Light-front decomposition of propagators and the electron–photon Fock state

Premises and conventions

Units have ħ = c = 1 and the metric is (+, −, −, −). The electron field Ψ has mass m and charge e, with e² = 4πα, and couples to the photon through the Lagrangian density −e Ψ̄γ^μΨ A_μ. The light-front components of a vector are a⁺ = a^0 + a^3, a⁻ = a^0 − a^3 and a⊥ = (a^1, a^2), so that

a·b = (a⁺b⁻ + a⁻b⁺)/2 − a⊥·b⊥.

The null vector n = (1, 0, 0, −1) has n⁺ = 0 and n⁻ = 2, and gives n·a = a⁺ and γ·n = γ⁺. The gauge is A⁺ = 0. For a spacetime point X the evolution variable is τ = X⁺/2, the Hamiltonian is the total minus momentum, and d⁴X = dτ dX⁻ d²X⊥. A cutoff keeps all plus momenta away from zero and all transverse momenta finite, so that the factors 1/p⁺ need no prescription.

For any momentum p, the symbol p̃ denotes the on-shell vector with the same p⁺ and p⊥ and with p̃⁻ = (p⊥² + m²)/p⁺; for a photon m is replaced by zero. Spinors are normalised to ūu = 2m. One-particle states have p⁺ > 0 and, for equal spins,

⟨p|p′⟩ = 16π³ p⁺ δ³(p − p′),

where δ³ acts on the plus and transverse components. Sums over states therefore carry the measure dp⁺d²p⊥/(16π³p⁺).

Statement

Electron propagator. For p⁺ > 0 the propagator is i times

(γ·p + m)/(p² − m² + i0) = Σ_s u_s(p̃)ū_s(p̃)/(p² − m² + i0) + γ⁺/(2p⁺).   (1)

For p⁺ < 0 the spin sum is replaced by −Σ_s v_s(−p̃)v̄_s(−p̃), with positron spinors v_s.

Photon propagator. With d^μν(q) = −g^μν + (n^μ q^ν + q^μ n^ν)/q⁺, the propagator is i times

d^μν(q)/(q² + i0) = Σ_j ε_j^μ ε_j^ν/(q² + i0) + n^μ n^ν/(q⁺)²,   (2)

where ε_1 and ε_2 are real transverse polarisation vectors of q̃. In both (1) and (2) the first term carries an on-shell particle over an interval of τ, and the second is instantaneous, that is, proportional to δ(τ).

Fock state. To first order in e, an electron of momentum P is the state |P⟩ + |Φ⟩, with

|Φ⟩ = Σ ∫ dx d²k⊥/[16π³x(1 − x)] ψ(x, k⊥) |p, q⟩.

The sum runs over the electron spin and the photon polarisation. The electron has p⁺ = xP⁺ and p⊥ = xP⊥ + k⊥, the photon has q⁺ = (1 − x)P⁺ and q⊥ = (1 − x)P⊥ − k⊥, and P, p and q are on shell. The wave function is

ψ = −e x(1 − x) T/[k⊥² + (1 − x)²m²],   T = ū(p) γ·ε u(P).   (3)

Averaged over the initial spin, the probability of this component is, to order α,

dW = (α/2π) [(1 + x²)k⊥² + (1 − x)⁴m²] / ((1 − x)[k⊥² + (1 − x)²m²]²) dx dk⊥².   (4)

For k⊥ ≫ m it becomes

dW_∞ = (α/2π) (dk⊥²/k⊥²) (1 + x²)/(1 − x) dx.   (5)

Positronium. In the model defined below, the two terms of (2) add up in the weak-binding limit to the Coulomb kernel, and the ground state has binding energy mα²/4.

Proof of the electron decomposition

The vectors p and p̃ differ in the minus component, and p² − m² = p⁺(p⁻ − p̃⁻). Since n⁻ = 2,

p = p̃ + n (p² − m²)/(2p⁺).   (6)

Contraction with γ gives

γ·p + m = γ·p̃ + m + γ⁺(p² − m²)/(2p⁺).

It remains to write γ·p̃ + m as a spin sum. Let χ_1 and χ_2 be orthonormal spinors with γ^0χ_s = χ_s, so that Σ_s χ_s χ̄_s = (1 + γ^0)/2. For p⁺ > 0 define

u_s(p̃) = (γ·p̃ + m) γ⁺ χ_s/√(2p⁺).   (7)

This solves the Dirac equation, because (γ·p̃ − m)(γ·p̃ + m) = 0. The Clifford algebra gives (γ⁺)² = 0, γ⁺γ^0γ⁺ = 2γ⁺ and (γ·p̃ + m)γ⁺ = 2p⁺ − γ⁺(γ·p̃ − m). With these relations and χ̄_sγ⁺χ_s = 1 one finds ū_s u_s = 2m and

Σ_s u_s ū_s = (γ·p̃ + m) γ⁺ (γ·p̃ + m)/(2p⁺) = γ·p̃ + m.

Division by p² − m² + i0 now yields (1). For p⁺ < 0 the vector −p̃ is on shell with positive energy, and the positron completeness relation Σ_s v_s(−p̃)v̄_s(−p̃) = −γ·p̃ − m gives the stated replacement.

Proof of the photon decomposition

Couple the field to a source S through −S·A. The allowed variations obey n·δA = 0, so the field equation in momentum space is −q²A + q(q·A) = S up to a multiple of n. The field A^μ = d^μν S_ν/q² has n·A = 0 and q·A = S⁺/q⁺. Hence

−q²A + q(q·A) = S − n (q·S)/q⁺,

and the equation is satisfied. The response to the source is −i times the propagator, which is therefore i d^μν/(q² + i0) with the Feynman boundary condition.

For zero mass (6) reads q = q̃ + n q²/(2q⁺). Substitution in the two terms of d that contain q gives

d^μν(q) = d^μν(q̃) + n^μ n^ν q²/(q⁺)².

Let ε_j, for j = 1, 2, have ε_j⁺ = 0, ε_j⁻ = 2q^j/q⁺ and the unit vector along axis j as its transverse part. Then n·ε_j = q̃·ε_j = 0 and ε_i·ε_j = −δ_ij. The tensors d^μν(q̃) and Σ_j ε_j^μ ε_j^ν both annihilate n and q̃, and both send ε_j to −ε_j. These four vectors form a basis, so the tensors are equal. Division by q² + i0 yields (2).

Dependence on light-front time

The phase p·X contains p⁻ through the term p⁻τ. The numerators of the first terms in (1) and (2) are independent of p⁻. Their denominator p⁺(p⁻ − p̃⁻) + i0 has one pole, below the real axis for p⁺ > 0 and above it for p⁺ < 0. Closing the contour below for τ > 0 and above for τ < 0 gives

∫ (dp⁻/2π) exp(−ip⁻τ)/(p² − m² + i0) = −i θ(p⁺τ) exp(−ip̃⁻τ)/|p⁺|,

with θ the step function. This describes an on-shell particle of positive plus momentum moving forward in τ; for p⁺ < 0 it is the antiparticle, with the two vertices in the opposite order.

The second terms of (1) and (2) do not contain p⁻, and the same integral multiplies them by δ(τ). Each joins two vertices at equal τ and thus acts as an interaction of order e² in the Hamiltonian.

Proof of the wave function and the probability

The interaction of order e is H₁ = e ∫ dX⁻d²X⊥ Ψ̄γ^μΨ A_μ, built from free fields. The integration conserves plus and transverse momentum:

⟨p, q|H₁|P⟩ = 16π³ δ³(P − p − q) eT.

Creation of an electron, a positron and a photon from the vacuum is excluded, because three positive plus momenta cannot add up to zero. The correction of order e therefore consists of electron–photon states.

Define Δ = P⁺(p⁻ + q⁻ − P⁻). The terms containing P⊥ cancel, and

Δ = (k⊥² + m²)/x + k⊥²/(1 − x) − m² = [k⊥² + (1 − x)²m²]/[x(1 − x)].   (8)

First-order perturbation theory divides the matrix element by P⁻ − p⁻ − q⁻ = −Δ/P⁺, so that

⟨p, q|Φ⟩ = 16π³P⁺ δ³(P − p − q) ψ,   ψ = −eT/Δ.

This is (3). Inserting the two-particle completeness relation, with dp⁺d²p⊥/(p⁺q⁺) = dx d²k⊥/[P⁺x(1 − x)], reproduces the stated form of |Φ⟩. It also gives the norm of |Φ⟩ relative to that of |P⟩ as the integral of

dW = Σ |ψ|² dx d²k⊥/[16π³x(1 − x)].   (9)

Normalising the whole state to unity changes (9) at order α².

Write ⟨|T|²⟩ for |T|² summed over the final spin and polarisation and averaged over the initial spin. The spin sums proved above and the trace of four γ matrices give

⟨|T|²⟩ = (1/2) Tr[(γ·p + m)γ^μ(γ·P + m)γ^ν] d_μν(q)
= 2[p^μP^ν + p^νP^μ − g^μν(p·P − m²)] d_μν(q).

The two contractions needed are

g^μν d_μν = −2,   p^μP^ν d_μν = −p·P + (x P·q + p·q)/(1 − x).

The terms in p·P cancel, leaving

⟨|T|²⟩ = 4(x P·q + p·q)/(1 − x) − 4m².

By the definition of Δ, p + q = P + nΔ/(2P⁺). Squaring this relation gives p·q = Δ/2. Contracting it with q gives P·q = Δ/2 − (1 − x)Δ/2 = xΔ/2. With (8),

⟨|T|²⟩ = 2Δ(1 + x²)/(1 − x) − 4m² = 2[(1 + x²)k⊥² + (1 − x)⁴m²]/[x(1 − x)²].   (10)

Insert Σ|ψ|² = 4πα⟨|T|²⟩/Δ² in (9). The integrand is independent of the azimuth, so d²k⊥ becomes π dk⊥². The constants combine to 4πα · 2π/(16π³) = α/2π, the powers of x cancel, and one factor 1 − x remains in the denominator. The result is (4).

To obtain (5), put t = (1 − x)²m²/k⊥² and b = (1 − x)²/(1 + x²), which lies between 0 and 1. Then

dW/dW_∞ = (1 + bt)/(1 + t)².

This ratio is at most 1 and at least 1/(1 + t)² ≥ 1 − 2t. Thus (4) lies below (5) by a fraction of at most 2(1 − x)²m²/k⊥², which proves the limit.

The full probability (4) is compared with its limit (5) in the figure, where both are plotted per unit x and per unit ln k⊥², in units of α/2π, against k⊥/m at x = 0.5 and x = 0.9. The limit is independent of k⊥, and the full result approaches it from below. The mass suppresses the photon component for k⊥ below about (1 − x)m, so the softer photon, with the larger x, reaches its plateau at smaller k⊥.

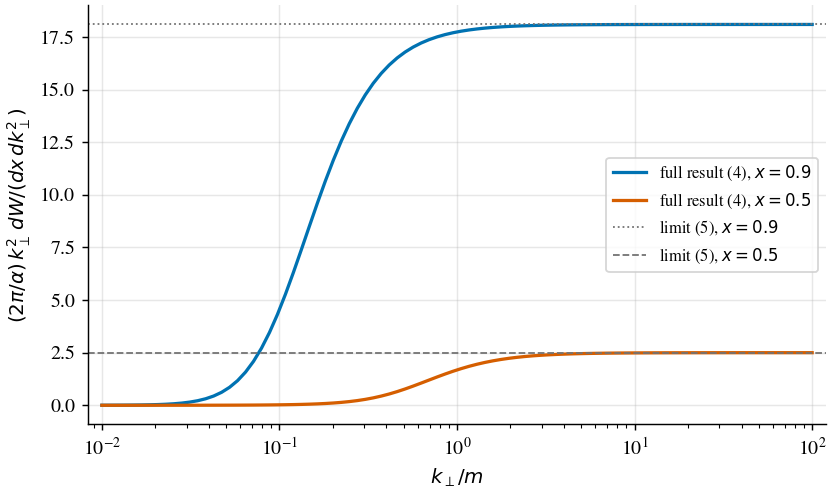

Consider the window x₁ ≤ x ≤ x₂ < 1, 0 < k₁ ≤ k⊥ ≤ k₂, and write μ = (1 − x)m. The numerator of (4) equals (1 + x²)(k⊥² + μ²) − 2xμ², and integration over k⊥² gives

W = (α/2π) ∫ dx [F(x, k₂) − F(x, k₁)],
F(x, k) = [(1 + x²) ln((k² + μ²)/m²) + 2xμ²/(k² + μ²)]/(1 − x),   (11)

with x running from x₁ to x₂. Since (1 + x²)/(1 − x) = 2/(1 − x) − 1 − x, the same window in (5) gives

W_∞ = (α/2π) ln(k₂²/k₁²) [2 ln((1 − x₁)/(1 − x₂)) − (x₂ − x₁) − (x₂² − x₁²)/2].   (12)

Both grow logarithmically as k₂ → ∞ or x₂ → 1. The first-order treatment presupposes a window with W ≪ 1.

Positronium in the weak-binding limit

The model keeps the Fock sectors e⁻e⁺ and e⁻e⁺γ. It omits annihilation, interactions within the three-particle sector and reabsorption of a photon by its emitter, and m is the physical mass. Now P denotes the total momentum of a state of mass M = 2m − B, with P⊥ = 0 and P⁻ = M²/P⁺.

The electron has momentum p, plus fraction z and transverse momentum K⊥. The positron has momentum r, fraction 1 − z and transverse momentum −K⊥. The free squared mass of the pair is M₀² = (K⊥² + m²)/[z(1 − z)]. Let the pair amplitude φ be defined with the same measure as ψ. Solving the eigenvalue equation for the three-particle amplitude and substituting it in the two-particle equation gives

(M² − M₀²) φ(z, K⊥) = ∫ dz′d²K′⊥/[16π³z′(1 − z′)] (U_ex + U_in) φ(z′, K′⊥).   (13)

Primes mark the initial momenta, and the kernels are matrices in spin. The currents are j^μ = ū(p)γ^μu(p′) and J^μ = ū(r)γ^μu(r′), and the charges are e and −e.

For z′ > z the electron emits an on-shell photon with q⁺ = (z′ − z)P⁺ and q⊥ = K′⊥ − K⊥, and the positron absorbs it. The two vertices give −e²(j·ε)(J·ε), the photon measure gives 1/q⁺, and the denominator is P⁻ − p⁻ − r′⁻ − q⁻. Hence

U_ex = e² Σ_i (j·ε_i)(J·ε_i)/Q²,   Q² = q⊥² + q⁺(p⁻ + r′⁻ − P⁻).   (14)

For z′ < z the two particles exchange roles. The instantaneous term of (2), placed between the vertices −ieγ^μ and +ieγ^ν, contributes −iU_in = ie²j⁺J⁺/(q⁺)², so that

U_in = −e² j⁺J⁺/(q⁺)².   (15)

Introduce a three-vector K = (K⊥, K₃) by z = (1 + K₃/E)/2 with E = √(m² + K²). Then z(1 − z) = (K⊥² + m²)/(4E²), which gives M₀² = 4E² and dz/[z(1 − z)] = 2 dK₃/E. The measure in (13) becomes d³K′/[(2π)³E′].

The weak-binding limit is defined as α → 0 at fixed K/(αm), K′/(αm) and B/(α²m). It is taken in the kernel at q⁺ ≠ 0, and the limiting kernel is then integrated over all K′. Choose P⁺ = 2m and write G = K − K′. Up to terms of order α²m, and for z′ > z,

q⁺ = −G₃,   p⁻ = m − K₃,   r′⁻ = m + K′₃,   P⁻ = 2m.

Thus Q² → G⊥² + G₃² = G². The spinors (7) tend to √(2m) χ_s, so both currents tend to (2m, 0, 0, 0) times the unit matrix in spin. Consequently j⁺ and J⁺ tend to 2m, while j·ε_i and J·ε_i tend to 2mq^i/q⁺. For either sign of G₃,

U_in → −4m²e²/G₃²,   U_ex → 4m²e² G⊥²/(G₃² G²).

The singularities at G₃ = 0 cancel in the sum:

U_in + U_ex → U_C = −4m²e²/G².   (16)

To leading order M² − M₀² = −4(mB + K²) and E′ = m, and (13) becomes

(K²/m + B) φ(K) = ∫ d³K′/(2π)³ [4πα/|K − K′|²] φ(K′).   (17)

This is the Schrödinger equation for reduced mass m/2 and potential −α/ρ, with ρ the separation. The Fourier transforms of exp(−κρ) and exp(−κρ)/ρ are 8πκ/(K² + κ²)² and 4π/(K² + κ²). For φ = 1/(K² + κ²)² the right side of (17) is therefore α/[2κ(K² + κ²)]. The two sides agree if

κ = mα/2,   B = κ²/m = mα²/4.

The function exp(−κρ) has no node, so this is the ground state.

The three-particle amplitude is H₁ acting on the pair state, divided by the difference of minus momenta. For emission by the electron, with x and k⊥ measured relative to the emitter, P⁺ times this difference is M² − M₀² − Δ/z. In a fixed window (8) gives Δ ≥ 4k₁², whereas M² − M₀² is of order α²m². The denominator thus tends to that of a free electron, and (4) applies to each constituent.

The two emission amplitudes do not overlap in the limit: the positron fraction tends to 1/2 after emission by the electron, and to x/2 ≤ x₂/2 after emission by the positron. The probability of a photon in the window of either constituent is therefore 2W to leading order in α.

Numerical illustration

With α = 1/137.036 and m = 511.0 keV, the positronium ground state has κ = 1.86 keV and B = 6.80 eV.

Evaluate the kernel at this mass M for the transition from K′ = 0 to K = (κ, 0, −κ). Take χ = (1, 0, 0, 0) in the Dirac representation for all four spinors (7). Then z′ − z = 0.00182 and Q² = 2.015 κ², compared with G² = 2κ². Equations (14), (15) and (16) give

U_in/U_C = 2.0000, with weak-binding limit 2;
U_ex/U_C = -0.9928, with weak-binding limit −1;
(U_in + U_ex)/U_C = 1.0073, with weak-binding limit 1.

Each ratio differs from its limit by less than 2α. At these momenta the instantaneous term is attractive and the exchange of a transverse photon is repulsive.

For the photon content of the same state take the window 0.5 ≤ x ≤ 0.9 and 5 m ≤ k⊥ ≤ 50 m, with m the electron mass. Equation (11) gives W = 0.01356, and the large-k⊥ form (12) gives W_∞ = 0.01358. The first lies below the second by 0.11 percent, within the bound 2(1 − x₁)²m²/k₁² = 2.0 percent. To leading order in α, the ground state contains a photon in the window of its electron or of its positron with probability 2W = 0.0271.